# Prediction: the same wafer with the helium pumped out

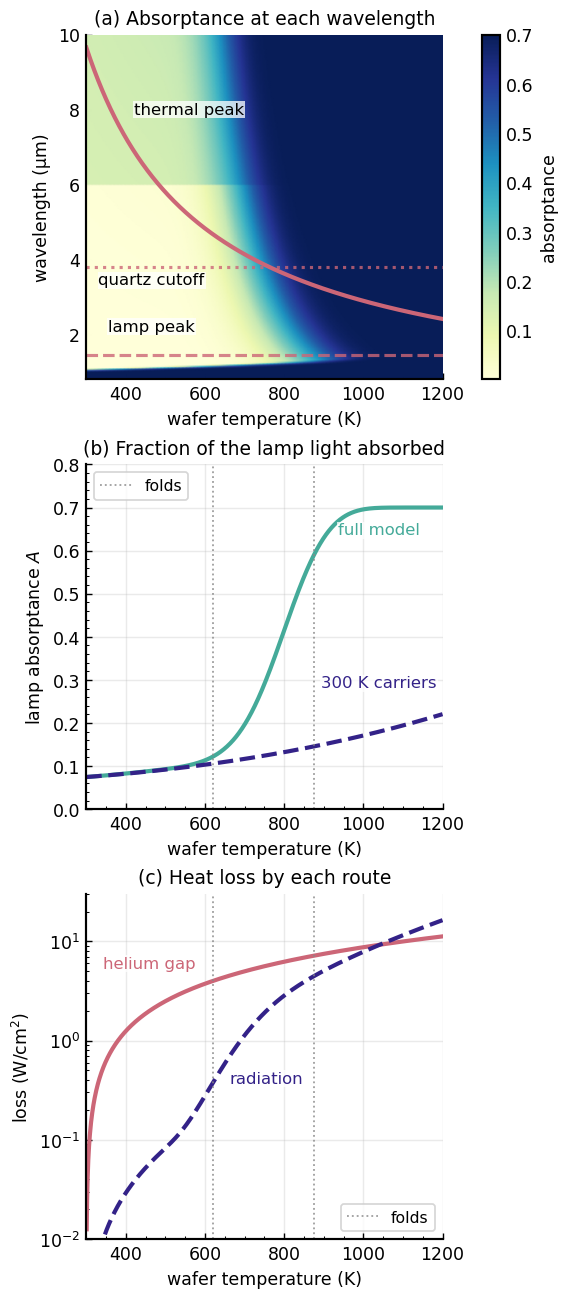

The figure models a lightly doped silicon wafer at uniform temperature, heated by a 2000 K lamp and cooled by radiation and by helium conduction to a nearby cold plate. Suppose the gap is evacuated completely and nothing else is changed.

**Prediction for (a) and (b).** The map and both absorptance curves stay as they are, because they depend on the wafer's temperature and not on the gas.

**Prediction for (c).** The salmon curve disappears and the dashed one stays. How much this matters depends on temperature:

- At 400 K, helium removes about 1.25 W/cm² and radiation about 0.03. The total loss falls roughly fortyfold.
- At the crossing of the two curves, the loss is halved. Read its temperature from the axis: only to the right of it does the wafer keep more than half of its former loss.
- At 1200 K, the loss drops from about 28 to 16 W/cm², a factor of only 1.7.

Radiation is therefore negligible at the cold end, but helium is not negligible anywhere in the range drawn.

**Prediction for the dotted fold lines.** Both vanish. They mark the temperatures where a slow change of lamp flux makes the wafer jump. A jump requires the steady flux, $I = L/A$ (loss $L$ over lamp absorptance $A$), to fall as the wafer gets hotter. The hard test is near 800 K, where the fractional rise of $A$ comes closest to matching that of the radiation loss:

| Quantity | 750 K | 840 K | Growth |
|---|---:|---:|---:|
| $A$ | 0.29 | 0.52 | ×1.8 |
| $L$ with helium (W/cm²) | 7.5 | 10.4 | ×1.4 |
| $L$ without helium (W/cm²) | 1.9 | 3.7 | ×1.9 |

With helium, absorption outruns loss and $I$ falls. Without it, loss narrowly outruns absorption: even at the tightest point, $I$ rises by about 0.6% for each 1% rise in temperature. The evacuated wafer should warm steadily as the flux is slowly raised, through the very range where it used to jump.